\section*{Reaction heating of a suspended beam: limits and scaling}

\subsection*{1. Model and conventions}

A beam spans $0<x<L$ between two supports at temperature $T_0$. Its thickness is $h$, its conductivity $K$. The face $z=h$ is etched at rate $R$ (depth per time); the face $z=0$ is insulated. $N$ is the atomic density and $H$ the net heat left in the beam per removed atom. The absorbed flux is
\begin{equation}
q = HNR .
\label{eq:q}
\end{equation}
$\Delta T$ denotes the rise above $T_0$ at mid-span. Base premises: steady state, uniform $q$, constant $K$ and $h$, no loss to the gas, ends at $T_0$. Sections 4 to 8 each relax one premise and keep the others.

\subsection*{2. Dimensional analysis}

The five quantities $\Delta T, q, L, h, K$ carry three independent dimensions: power, length, temperature. Two groups remain:
\begin{equation}
\Delta T = \frac{qL}{K}\,F\!\left(\frac{h}{L}\right).
\end{equation}
$H$, $N$ and $R$ enter through their product. For $h\ll L$ the temperature is uniform through the thickness to leading order, so $K$ and $h$ enter as the sheet conductance $Kh$. This forces $F\propto L/h$ and $\Delta T\propto qL^2/(Kh)$.

The factor follows from the heat balance of a slice:
\begin{equation}
Kh\,T''=-q,\qquad T-T_0=\frac{q\,x(L-x)}{2Kh}.
\end{equation}
At $x=L/2$:
\begin{equation}
\boxed{\;\Delta T_0=\frac{HNR\,L^2}{8Kh}\;}
\label{eq:base}
\end{equation}

Each relaxed premise adds one group:
\begin{itemize}
\item gas loss, coefficient $g$: $\sigma=gL^2/(Kh)$;
\item support conductance $G$ per area: $B=GL/K$;
\item scattering length $\Lambda$ in $K(h)$: $\Lambda/h$;
\item rate sensitivity $\beta$: $\delta=2\beta\,\Delta T_0$;
\item time $t$, heat capacity $C$ per volume: $Kt/(CL^2)$.
\end{itemize}
A crossover is defined as the point where two limiting forms are equal.

\subsection*{3. Thickness against length}

Now solve $\nabla^2T=0$ in the $(x,z)$ plane, with $K\,\partial_zT=q$ at $z=h$, $\partial_zT=0$ at $z=0$, and $T=T_0$ on both end faces. $\Delta T$ is read on the heated face.

\textbf{Thin, $h\ll L$.} The function
\begin{equation}
T_p-T_0=\frac{q}{Kh}\left[\frac{x(L-x)}{2}+\frac{z^2}{2}-\frac{h^2}{6}\right]
\end{equation}
is harmonic and meets both face conditions. On the end faces it leaves a residue with zero mean over $z$. The modes $\cos(j\pi z/h)$, $j\ge1$, that cancel this residue decay at least as fast as $e^{-\pi x/h}$ from each end. At mid-span they are of order $e^{-\pi L/2h}$ relative to the $h^2$ term. Hence
\begin{equation}
\Delta T=\Delta T_0\left[1+\frac{8}{3}\frac{h^2}{L^2}+\dots\right].
\label{eq:thin}
\end{equation}

\textbf{General $h/L$.} Expanding $q$ in $\sin(n\pi x/L)$ with odd $n=2m+1$ gives
\begin{equation}
\Delta T=\frac{4qL}{\pi^2K}\sum_{m=0}^{\infty}\frac{(-1)^m}{(2m+1)^2}\coth\frac{(2m+1)\pi h}{L}.
\end{equation}

\textbf{Thick, $h\gg L$.} With $\coth u= 1+2e^{-2u}+\dots$,
\begin{equation}
\Delta T=\frac{4qL}{\pi^2K}\left[\mathcal C+2e^{-2\pi h/L}+\dots\right],\qquad
\mathcal C=\sum_{m=0}^{\infty}\frac{(-1)^m}{(2m+1)^2}.
\end{equation}
Here $\mathcal C=$ 0.9160. The thickness drops out: heat runs to the end faces within a depth of order $L$.

\textbf{Crossover.} $h/L=\pi^2/(32\,\mathcal C)=$ 0.337.

\subsection*{4. Loss to the gas: long beam or small $K$}

Let both faces together lose $g(T-T_0)$ per unit plan area, with the gas at $T_0$. Then $KhT''-g(T-T_0)+q=0$, and
\begin{equation}
\Delta T=\frac{q}{g}\left[1-\operatorname{sech}\frac{\sqrt\sigma}{2}\right],\qquad \sigma=\frac{gL^2}{Kh}.
\label{eq:gas}
\end{equation}

\textbf{Small $\sigma$.} From $1-\operatorname{sech}y=y^2/2-5y^4/24+\dots$,
\begin{equation}
\Delta T=\Delta T_0\left[1-\frac{5\sigma}{48}+\dots\right].
\end{equation}

\textbf{Large $\sigma$.}
\begin{equation}
\Delta T=\frac{q}{g}\left[1-2e^{-\sqrt\sigma/2}+\dots\right].
\end{equation}
The mid-span rise no longer depends on $K$, $h$ or $L$ to leading order. As $K\to0$ the rise therefore saturates instead of diverging.

\textbf{Crossover.} $L=\sqrt{8Kh/g}$. There the rise is 0.541 of $q/g$.

\subsection*{5. Support resistance: short beam or large $K$}

Give each end a conductance $G$ per cross-sectional area. Half the heat leaves through each end, so the flux density there is $qL/(2h)$ and the end sits $qL/(2hG)$ above $T_0$. This offset adds to the parabola:
\begin{equation}
\Delta T=\frac{qL^2}{8Kh}+\frac{qL}{2hG}=\Delta T_0\left[1+\frac{4}{B}\right],\qquad B=\frac{GL}{K}.
\label{eq:support}
\end{equation}

\textbf{Long beam, $4/B\ll1$.} The leading correction is the second term in the bracket.

\textbf{Short beam, $4/B\gg1$.} $\Delta T=\dfrac{qL}{2hG}\left[1+\dfrac{B}{4}\right]$. The leading term is linear in $L$ and free of $K$.

\textbf{Crossover.} $4/B=1$; the rise is then twice either limiting form.

\subsection*{6. Thickness-dependent conductivity}

Take as an assumed model
\begin{equation}
K(h)=\frac{K_\infty}{1+\Lambda/h},
\end{equation}
with $\Lambda$ a scattering length. Then
\begin{equation}
\Delta T_0=\frac18\,\frac{qL^2}{K_\infty h}\left(1+\frac{\Lambda}{h}\right),\qquad
-\frac{d\ln\Delta T_0}{d\ln h}=1+\frac{\Lambda}{h+\Lambda}.
\end{equation}
For $h\gg\Lambda$ the rise goes as $1/h$ with relative correction $\Lambda/h$. For $h\ll\Lambda$ it goes as $1/h^2$ with relative correction $h/\Lambda$. The crossover is $h=\Lambda$, where the exponent is $3/2$.

\subsection*{7. Large rate: thermal feedback}

Let the local rate obey the assumed law $R\,e^{\beta(T-T_0)}$, $\beta>0$, with $R$ the rate at $T_0$. Set $\theta=\beta(T-T_0)$ and $\xi=2x/L-1$:
\begin{equation}
\frac{d^2\theta}{d\xi^2}=-\delta e^{\theta},\qquad \theta(\pm1)=0,\qquad \delta=\frac{\beta qL^2}{4Kh}=2\beta\Delta T_0 .
\end{equation}
Here $q$ and $\Delta T_0$ are evaluated with the rate at $T_0$. The solution is $\theta=2\ln\cosh y-2\ln\cosh(y\xi)$, where
\begin{equation}
\delta=\frac{2y^2}{\cosh^2y},\qquad \beta\Delta T=2\ln\cosh y .
\label{eq:fold}
\end{equation}

\textbf{Small $\delta$, lower branch.} Inserting $y^2=\delta/2+\delta^2/4+\dots$ into $2\ln\cosh y=y^2-y^4/6+\dots$ gives
\begin{equation}
\Delta T=\Delta T_0\left[1+\frac{5\delta}{12}+\dots\right].
\end{equation}

\textbf{Upper limit of $\delta$.} $d\delta/dy$ has the sign of $1-y\tanh y$. Thus $\delta(y)$ rises to one maximum and then falls:
\begin{equation}
y_c\tanh y_c=1,\qquad \delta_c=2(y_c^2-1).
\end{equation}
Numerically $y_c=$ 1.200 and $\delta_c=$ 0.8785. For $\delta>\delta_c$ no steady state exists in this model.

Eliminating $y$ from \eqref{eq:fold} gives $\delta$ as a function of $\beta\Delta T$ alone, which is plotted with no other parameter to fix. The curve peaks at $\beta\Delta T=$ 1.19: a horizontal line at $0<\delta<\delta_c$ cuts it twice, with the lower branch to the left of the peak, and a line above $\delta_c$ misses it.

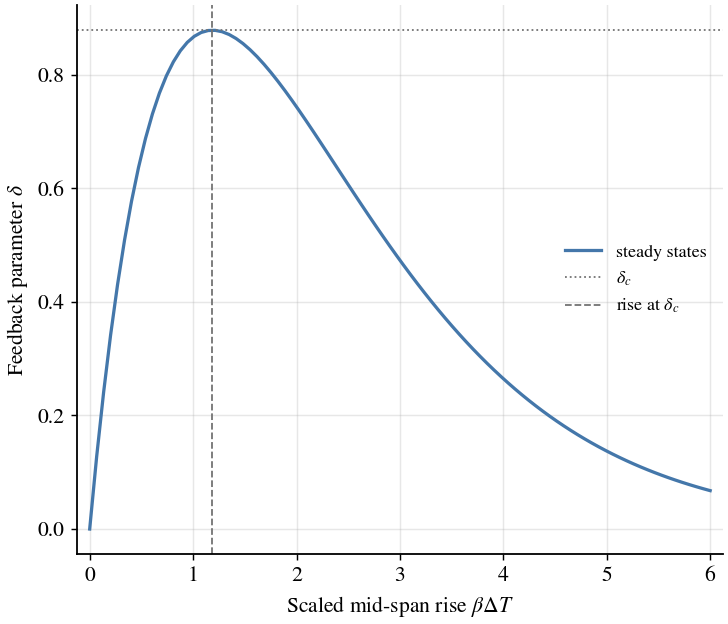

\textbf{Approach to the limit.} At $y_c$ the second derivative is $\delta''=-2\delta_c$, so $\delta\approx\delta_c[1-(y-y_c)^2]$. On the lower branch
\begin{equation}
\beta\Delta T\approx2\ln\cosh y_c-\frac{2}{y_c}\sqrt{1-\frac{\delta}{\delta_c}} .
\end{equation}
The slope $d\Delta T/d\delta$ diverges at $\delta_c$.

\subsection*{8. Short and long times}

Switch $q$ on at $t=0$ and hold $h$ fixed. With $D=K/C$, the Laplace transform of the rise is
\begin{equation}
\overline{\Delta T}(p)=\frac{q}{Chp^2}\left[1-\operatorname{sech}\!\left(\frac L2\sqrt{\frac pD}\right)\right].
\end{equation}

\textbf{Short times.} Replace $\operatorname{sech}u$ by $2e^{-u}$ and invert. With $\zeta=L/(4\sqrt{Dt})$,
\begin{equation}
\Delta T\approx\frac{qt}{Ch}\left\{1-2\left[(1+2\zeta^2)\operatorname{erfc}\zeta-\frac{2\zeta e^{-\zeta^2}}{\sqrt\pi}\right]\right\}.
\end{equation}

\textbf{Long times.} The slowest sine mode gives
\begin{equation}
\Delta T\approx\Delta T_0\left[1-\frac{32}{\pi^3}e^{-\pi^2Dt/L^2}\right].
\end{equation}

\textbf{Crossover.} $qt/(Ch)=\Delta T_0$ at $t_\times=\tfrac18\,CL^2/K$. The fraction of the thickness removed in that time is
\begin{equation}
\frac{Rt_\times}{h}=\frac{C\,\Delta T_0}{HN}.
\label{eq:thinning}
\end{equation}
When this ratio is small, the thickness is nearly constant while the profile forms.

\subsection*{9. Numbers: model polysilicon bridge}

Given: $L=$ 500 $\mu$m, $h=$ 2 $\mu$m, $R=$ 150 nm/s.

Assumed model parameters:
\begin{itemize}
\item $H=$ 10 eV, $N=$ 50 nm$^{-3}$;
\item $K_\infty=$ 40 W/(m\,K), $\Lambda=$ 0.5 $\mu$m;
\item $g=$ 100 W/(m$^2$\,K), $G=$ 10 W/(mm$^2$\,K);
\item $\beta=$ 0.01 K$^{-1}$, $C=$ 2 J/(cm$^3$\,K).
\end{itemize}
All results below belong to this model.

The flux is $q=$ 1.20 × 10⁴ W/m$^2$. The reduced conductivity is $K=$ 32 W/(m\,K). Equation \eqref{eq:base} gives
\begin{center}
$\Delta T_0=$ 5.87 K.
\end{center}

Relative changes, each premise relaxed alone:
\begin{center}
\begin{tabular}{lll}
Effect & Group & Change of $\Delta T_0$ (\%)\\
\hline
finite thickness & $h/L=$ 0.00400 & 0.00427\\
gas loss & $\sigma=$ 0.391 & −3.91\\
support & $4/B=$ 0.0256 & 2.56\\
feedback & $\delta=$ 0.117 & 5.28
\end{tabular}
\end{center}

To first order in $\sigma$, $4/B$ and $\delta$ together, the changes add:
\begin{equation}
\Delta T\approx\Delta T_0\left[1-\frac{5\sigma}{48}+\frac{4}{B}+\frac{5\delta}{12}\right].
\end{equation}
This gives 6.07 K.

\textbf{Crossovers in $L$} at the fixed $h$ and $K$ of the bridge, in increasing order:
\begin{center}
\begin{tabular}{lll}
Boundary & Condition & $L$ ($\mu$m)\\
\hline
thick to thin & $32\,\mathcal C h/\pi^2$ & 5.94\\
support to beam resistance & $4/B=1$ & 12.8\\
end of steady states & $\delta=\delta_c$ & 1370\\
beam conduction to gas loss & $\sqrt{8Kh/g}$ & 2260
\end{tabular}
\end{center}
The bridge lies between the second and third entries. The third entry is computed with feedback alone, the fourth with gas loss alone.

\textbf{Crossovers in $K$} at the given $L$ and $h$. Without feedback, gas loss takes over below $\tfrac18\,gL^2/h=$ 1.56 W/(m\,K). Support resistance takes over where $4/B>1$, above $K=$ 1250 W/(m\,K). The reduced $K$ lies between them.

\textbf{Rate limit.} With feedback alone, at fixed $L$, $h$ and $K$, steady states end at $R=$ 1120 nm/s, where $\Delta T_0=$ 43.9 K but the actual rise is 119 K.

\textbf{Time.} $t_\times=$ 1.95 ms. The thickness fraction removed meanwhile is 1.46 × 10⁻⁴, so the bridge reaches its profile before it thins appreciably. As etching continues, $\Delta T_0$ follows the current thickness: $1/h$ for $h\gg\Lambda$, $1/h^2$ for $h\ll\Lambda$.